# Separating two shifts in magnesium's electron lines

A 1s photoelectron gives a binding energy. When one 2s electron then fills the 1s hole and the other escapes, the escaping Auger electron gives a kinetic energy. Hartree-Fock calculations followed both lines for a magnesium atom in free space, inside a model cage of fixed negative charges, and in the same cage with grounded conductors added.

On the grid, $\sigma$ is the binding-energy shift with all electrons and surroundings frozen, and $\Delta R$ is the change in energy gained by relaxation around one core hole. The grid assumes equal $\sigma$ for 1s and 2s, unchanged relaxation and hole repulsion inside the atom, full relaxation before the Auger decay, and surroundings that respond linearly.

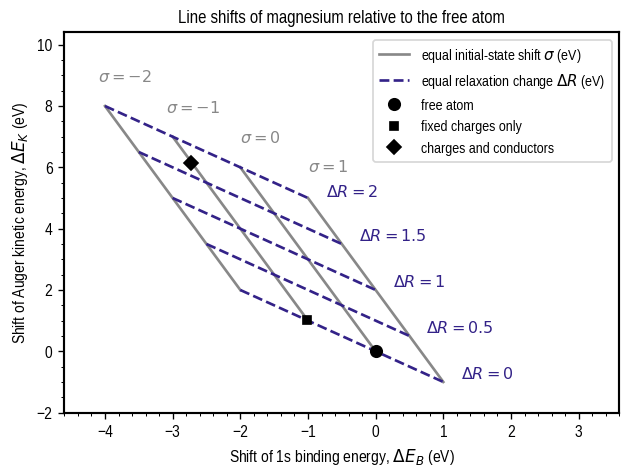

**1. The photoelectron line moves by −2 eV. What could have caused it?**

Go straight up the figure at $\Delta E_B=-2$ eV. The lowest grid point there is a pure initial-state shift; the highest is pure relaxation, with $\sigma=0$. The binding energy cannot tell them apart, but the Auger line can: its shift differs by 4 eV between these two cases.

**2. What did the conductors change?**

Go from the square to the diamond. The path follows a solid line, so the conductors left $\sigma$ almost untouched and added relaxation.

The steepness of that path has a cause. Charge induced in the conductors is proportional to the hole charge and acts back on it, so two holes gain four times the relaxation energy of one. The Auger energy is the one-hole energy minus the two-hole energy, and therefore changes by $-\Delta R+4\Delta R=3\Delta R$, while the binding energy changes by $-\Delta R$.

**3. How can the relaxation change be found from the two line shifts alone?**

Along a dashed line, one shift rises as much as the other falls, so their sum is constant. The line $\Delta R=1$ eV reaches $\Delta E_B=0$ at $\Delta E_K=2$ eV, which fixes the scale:

$$\Delta R=\tfrac12(\Delta E_B+\Delta E_K).$$

Apply this to the diamond's coordinates. The result should fit its place between the top two dashed lines. Now add it to the diamond's $\Delta E_B$: you recover the horizontal position of the square, where relaxation has hardly changed. Together, the two calculated line shifts have returned the shift that existed before any electron left.

**4. Suppose two holes gained only twice the relaxation energy of one. Would the method survive?**

No. The Auger shift from relaxation would be $-\Delta R+2\Delta R=\Delta R$, against $-\Delta R$ for the binding energy. The solid lines would tilt until they lay along the lowest dashed line, and the whole grid would collapse onto it. Relaxation would then look exactly like an initial-state shift of opposite sign. The two effects can be separated because a fixed potential acts on the holes in proportion to their charge, whereas induced polarization gains energy as its square.